# Radical supply at the bottom of a recombining hole

I want the density of oxygen atoms at the floor of a deep cylindrical hole, relative to the density at its mouth, when atoms recombine on wall and floor. I then want the plasma time that brings the floor to a chosen coverage. The two answers are linked, but the second also depends on how many atoms the film reaction itself consumes, so I keep that consumption in the balance.

## 1. Premises and notation

The hole has diameter $d$, length $L$ and aspect ratio $a=L/d$. The coordinate $z$ runs from the mouth ($z=0$) to the flat floor ($z=L$). I assume the following.

1. Atoms collide with surfaces and not with one another or with other gas particles. Their velocities are isotropic, with mean speed $\bar v$.
2. An atom that survives a surface hit leaves diffusely, with the cosine distribution and without memory of its arrival.
3. At each hit an atom is lost by recombination with probability $r\ll1$. This value is the same on wall and floor and does not depend on coverage. The molecules formed do not return as atoms.
4. The film reaction has $N$ sites per area. A hit on a free site consumes one atom and one site with probability $s\ll1$. At coverage $\theta$ of reacted sites the probability per hit is therefore $s(1-\theta)$.
5. The density $n(z,t)$ is uniform over each cross-section and close to linear in $z$ over the flights that carry the axial flux. I keep the transport coefficients at leading order in $r$ and $s$.
6. The gas profile follows the coverage quasi-steadily, so the change of the gas stored in the hole is dropped from the balance.
7. The density just inside the mouth, $n(0)$, is constant while the plasma is on.

The dimensions of the hole stay fixed during the plasma step.

## 2. Hits on a surface

The number of hits per area and time follows from the isotropic velocities. A direction at angle $\beta$ to the surface normal contributes the normal speed $\bar v\cos\beta$, and the fraction of atoms per solid angle is $1/(4\pi)$. Integration over the half-space that moves towards the surface gives

$$
J=n\bar v\,\frac{2\pi}{4\pi}\int_0^{\pi/2}\cos\beta\,\sin\beta\,d\beta=\frac{n\bar v}{4}.
$$

Recombination thus removes $rJ$ atoms per area and time. The film reaction removes $s(1-\theta)J$.

## 3. Diffusion coefficient from wall-to-wall flights

Between two wall hits an atom travels an axial distance $\Delta$. I need its mean square.

Let $\alpha$ be the angle between the flight and the hole axis, and $\psi$ the angle between the projection of the flight on the cross-section and the inward wall normal. The projected chord of the circle has length $d\cos\psi$, so

$$
\Delta=d\cos\psi\,\frac{\cos\alpha}{\sin\alpha}.
$$

The component of the flight direction along the normal is $\sin\alpha\cos\psi$. The cosine distribution therefore assigns the probability

$$
\frac{1}{\pi}\,\sin\alpha\cos\psi\;\sin\alpha\,d\alpha\,d\psi ,
\qquad 0<\alpha<\pi,\quad -\frac{\pi}{2}<\psi<\frac{\pi}{2}.
$$

In the average of $\Delta^2$ the factors $\sin^2\alpha$ cancel:

$$
\langle\Delta^2\rangle=\frac{d^2}{\pi}\int_0^{\pi}\cos^2\alpha\,d\alpha
\int_{-\pi/2}^{\pi/2}\cos^3\psi\,d\psi
=\frac{d^2}{\pi}\cdot\frac{\pi}{2}\cdot\frac43=\frac{2d^2}{3}.
$$

Now I count the flights that cross the plane at $z$. At leading order in the loss probabilities, the wall emits as many atoms as hit it. Per length of hole this rate is

$$
w(z)=\pi d\,\frac{\bar v}{4}\,n(z).
$$

Flights of length $\Delta>0$ cross the plane upwards in $z$ if they start within $\Delta$ before it. Flights of the same length in the opposite direction cross if they start within $\Delta$ behind it. With $w$ linear and slope $w'$, the difference is

$$
\int_{z-\Delta}^{z}w\,dz'-\int_{z}^{z+\Delta}w\,dz'=-w'\Delta^2 .
$$

Both directions are equally probable, so the average over positive $\Delta$ contributes half of $\langle\Delta^2\rangle$. The net current is

$$
I=-\frac12\langle\Delta^2\rangle\,w'
=-\frac12\cdot\frac{2d^2}{3}\cdot\frac{\pi d\bar v}{4}\,\frac{\partial n}{\partial z}
=-\frac{\pi d^3\bar v}{12}\,\frac{\partial n}{\partial z}.
$$

Division by the cross-section $\pi d^2/4$ gives Fick's law with the Knudsen coefficient

$$
D=\frac{d\bar v}{3}.
$$

## 4. Balance on wall and floor

A slice of thickness $dz$ has cross-section $\pi d^2/4$ and wall area $\pi d\,dz$. What diffusion brings in must equal what the wall removes:

$$
\frac{\pi d^2}{4}\,D\,\frac{\partial^2n}{\partial z^2}
=\pi d\,\bigl[r+s(1-\theta)\bigr]J .
$$

I insert $n=4J/\bar v$ and $D=d\bar v/3$, and measure the distance from the floor in diameters, $\xi=(L-z)/d$. The mean speed cancels:

$$
\frac{\partial^2J}{\partial\xi^2}=3\bigl[r+s(1-\theta)\bigr]J. \tag{1}
$$

At the floor the arriving flux equals the loss per area, $-D\,\partial n/\partial z=[r+s(1-\theta)]J$. The left side is $(4/3)\,\partial J/\partial\xi$, hence

$$
\frac{\partial J}{\partial\xi}\bigg|_{\xi=0}=\frac34\bigl[r+s(1-\theta)\bigr]J\bigg|_{\xi=0}. \tag{2}
$$

The mouth lies at $\xi=a$.

## 5. Supply ratio under recombination

First I take the state in which recombination is the loss that counts: $s(1-\theta)\ll r$ on all surfaces. This is reached when the sites are spent, or from the start if $s\ll r$. With

$$
\kappa=\sqrt{3r},\qquad \phi=a\kappa=a\sqrt{3r},
$$

equations (1) and (2) become $J''=\kappa^2J$ and $J'(0)=(\kappa^2/4)J(0)$, where primes denote $d/d\xi$. The general solution is $A\cosh\kappa\xi+B\sinh\kappa\xi$. The value at the floor fixes $A=J(0)$. The slope there fixes $\kappa B=(\kappa^2/4)A$, so $B=\kappa A/4$.

At $\xi=a$ this gives the ratio of mouth to floor, which I call $Q$:

$$
Q=\cosh\phi+\frac{\sqrt{3r}}{4}\sinh\phi .
$$

Since $J$ is proportional to $n$, the supply ratio is

$$
\boxed{\;\frac{n(L)}{n(0)}=\frac1Q=\frac{1}{\cosh\phi+\dfrac{\sqrt{3r}}{4}\sinh\phi},\qquad \phi=a\sqrt{3r}\;} \tag{3}
$$

**Particle balance.** Integration of $J''=3rJ$ from floor to mouth, with the floor condition, gives

$$
J'(a)=3r\int_0^aJ\,d\xi+\frac{3r}{4}J(0).
$$

The left side represents the net current through the mouth, the integral the loss on the wall, and the last term the loss on the floor. The share of the entering net current that recombines on the floor is therefore

$$
f=\frac{(3r/4)\,J(0)}{J'(a)}=\frac{\kappa/4}{\sinh\phi+(\kappa/4)\cosh\phi}. \tag{4}
$$

**Shallow limit.** For $\phi\ll1$, expansion of the hyperbolic functions to first order in $r$ gives

$$
Q\simeq1+3r\left(\frac{a^2}{2}+\frac a4\right).
$$

**Deep limit.** In exponentials,

$$
Q=\frac12\left(1+\frac\kappa4\right)e^{\phi}+\frac12\left(1-\frac\kappa4\right)e^{-\phi}.
$$

For $\phi\gg1$ the first term remains. Each further diameter of depth then multiplies the required mouth density by $e^{\kappa}$ at fixed floor density.

## 6. From supply to exposure

The coverage at any point obeys

$$
N\frac{\partial\theta}{\partial t}=s(1-\theta)J .
$$

I define the exposure $E(\xi,t)=\int_0^tJ\,dt'$, the number of hits per area since the plasma was switched on. For initially free sites, integration gives

$$
\theta=1-e^{-sE/N}.
$$

A target coverage $\theta_*$ therefore requires the exposure

$$
E_*=\frac{N\Lambda}{s},\qquad \Lambda=\ln\frac{1}{1-\theta_*}.
$$

A surface element at the mouth receives the constant flux $J_0=n(0)\bar v/4$ and reaches the target at $t_0=E_*/J_0$. The floor reaches it at a later time $t_L$. By then the mouth has received $E(a,t_L)=J_0t_L$. The factor by which the plasma time grows is

$$
\tau=\frac{t_L}{t_0}=\frac{E(a,t_L)}{E_*}.
$$

To find it, I integrate (1) and (2) over time from $0$ to $t_L$. The reaction term is a time derivative, $s(1-\theta)J=N\,\partial\theta/\partial t$, so it integrates to $N\theta$. With $e(\xi)=E(\xi,t_L)/E_*$ and $N/E_*=s/\Lambda$ I obtain

$$
e''=3re+\frac{3s}{\Lambda}\theta,\qquad
e(0)=1,\qquad
e'(0)=\frac34\left(r+\frac{s\theta_*}{\Lambda}\right), \tag{5}
$$

where $\theta=1-e^{-\Lambda e(\xi)}$ is the coverage at $t_L$. In this last formula the base of the power is Euler's number and $e(\xi)$ is the scaled exposure. The sought factor is $\tau=e(a)$.

## 7. Two bounds for the plasma time

Variation of constants turns (5) into

$$
\tau=\cosh\phi+\frac{3}{4\kappa}\left(r+\frac{s\theta_*}{\Lambda}\right)\sinh\phi
+\frac{3s}{\Lambda\kappa}\int_0^a\sinh[\kappa(a-\xi)]\,\theta(\xi)\,d\xi. \tag{6}
$$

Because $\kappa^2=3r$, the factor $3/(4\kappa)$ equals $\kappa/(4r)$. The part of (6) without $s$ is therefore $Q$.

The coverage under the integral can be bounded. Exposure is not negative, so $\theta\ge0$ and $e''\ge0$. The slope at the floor is positive, hence $e$ increases from floor to mouth. The floor is the least exposed place, and at $t_L$

$$
\theta_*\le\theta(\xi)\le1 .
$$

For a constant coverage $\theta_c$ the integral term is elementary:

$$
\frac{3s\theta_c}{\Lambda\kappa}\int_0^a\sinh[\kappa(a-\xi)]\,d\xi
=\frac{3s\theta_c}{\Lambda\kappa^2}(\cosh\phi-1)
=\frac{s\theta_c}{r\Lambda}(\cosh\phi-1).
$$

With $\theta_c=\theta_*$, this term and the floor term in $s$ add up to $(s\theta_*/r\Lambda)(Q-1)$, which is the lower bound. For the upper bound I replace $\theta_*$ by 1 in both terms. The result is

$$
\boxed{\;Q+\frac{s\theta_*}{r\Lambda}(Q-1)\;\le\;\frac{t_L}{t_0}\;\le\;Q+\frac{s}{r\Lambda}(Q-1)\;} \tag{7}
$$

The first term on each side is the price of recombination. The second is the price of filling the sites between mouth and floor, with atoms that also have to survive the way down.

**Recombination-limited case.** If $s/(r\Lambda)\to0$ at fixed $r$ and $a$, both bounds tend to $Q$, and

$$
\frac{t_L}{t_0}\to Q=\frac{n(0)}{n(L)} .
$$

The plasma time then grows by the inverse of the supply ratio (3). From the upper bound, the excess over $Q$ stays below a fraction $\delta$ of $Q$ if

$$
s\le\delta\,r\Lambda\,\frac{Q}{Q-1}. \tag{8}
$$

**Case without recombination.** As $r\to0$ at fixed $s$ and $a$, the shallow limit gives $(Q-1)/r\to3a^2/2+3a/4$. The bounds become

$$
1+\frac{s\theta_*}{\Lambda}\left(\frac{3a^2}{2}+\frac{3a}{4}\right)\le\frac{t_L}{t_0}\le
1+\frac{s}{\Lambda}\left(\frac{3a^2}{2}+\frac{3a}{4}\right).
$$

The supply ratio (3) tends to 1 in this limit, yet the floor still lags behind the mouth. A small $r$ alone does not make the plasma time short.

The upper bound in (7) connects the two cases, and it is plotted here against $s$ for three values of $r$, with $a=$ 100 and $\theta_*=$ 0.95 held fixed. Each curve starts level at its own $Q$, where recombination sets the plasma time, and rises once the sites consume enough atoms. Towards large $s$ the curves for the two smaller $r$ draw together.

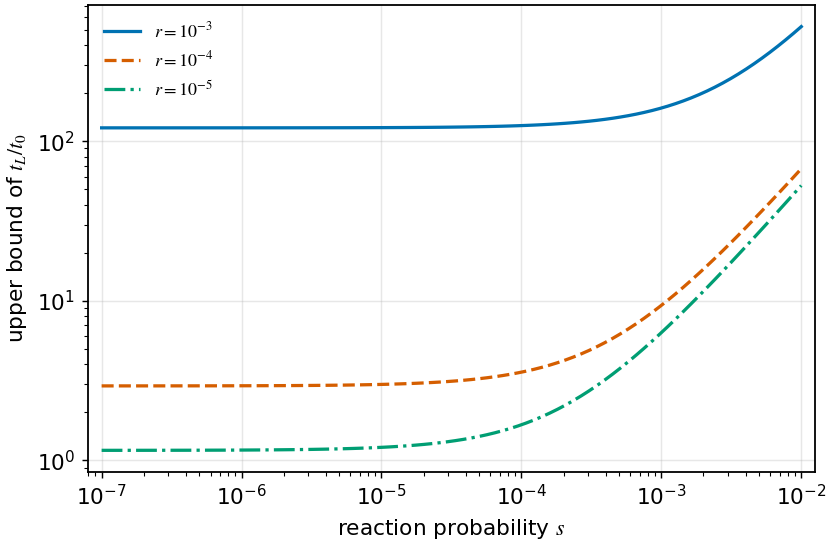

## 8. A check on the bounds

Equation (5) has a first integral. I multiply it by $2e'$ and integrate from the floor, with $p=e'$ as a function of $e$:

$$
p^2(e)=p^2(1)+3r(e^2-1)+\frac{6s}{\Lambda}\left[e-1+\frac{e^{-\Lambda e}-e^{-\Lambda}}{\Lambda}\right],
\qquad p(1)=\frac34\left(r+\frac{s\theta_*}{\Lambda}\right).
$$

In the exponentials the base is again Euler's number. The distance from the floor at which the scaled exposure reaches a value $U$ is

$$
\xi(U)=\int_1^U\frac{de}{p(e)} . \tag{9}
$$

This distance increases with $U$. If $U$ is a lower bound of $\tau$, then $\xi(U)\le a$. If it is an upper bound, $\xi(U)\ge a$. I use this below as a test that does not rest on (6).

## 9. Numerical illustration: oxygen atoms in a SiO₂-lined hole

The given data are $r=$ 0.0001 and $a=$ 100, and the target coverage is $\theta_*=$ 0.95. They yield

- $\kappa=\sqrt{3r}=$ 0.01732 and $\phi=$ 1.732,
- $\cosh\phi=$ 2.915 and a floor term $(\kappa/4)\sinh\phi=$ 0.0119,
- $Q=$ 2.926, hence $n(L)/n(0)=$ 0.342.

By (4), a share 0.00157 of the entering net current recombines on the floor. The wall takes the rest.

For the plasma time I need the reaction probability $s$. I treat two model reactions with assumed values.

- **Weakly consuming reaction, assumed $s=$ 0.000001.** The bounds (7) are 2.933 and 2.933. Condition (8) with $\delta=$ 0.01 requires $s\le$ 4.55 × 10⁻⁶, which this reaction meets. Its plasma time grows by the inverse supply ratio to within that fraction.
- **Strongly consuming reaction, assumed $s=$ 0.01.** The bounds are 64.0 and 67.2. Equation (9) places them at 98.33 and 100.3 diameters from the floor, which enclose the actual depth of 100 diameters.

Both model reactions have the same supply ratio once their sites are spent. In the first, recombination sets the plasma time: the floor needs about 2.9 times the plasma time of the mouth. In the second, the atoms consumed by the sites set it, and the factor is at least 64.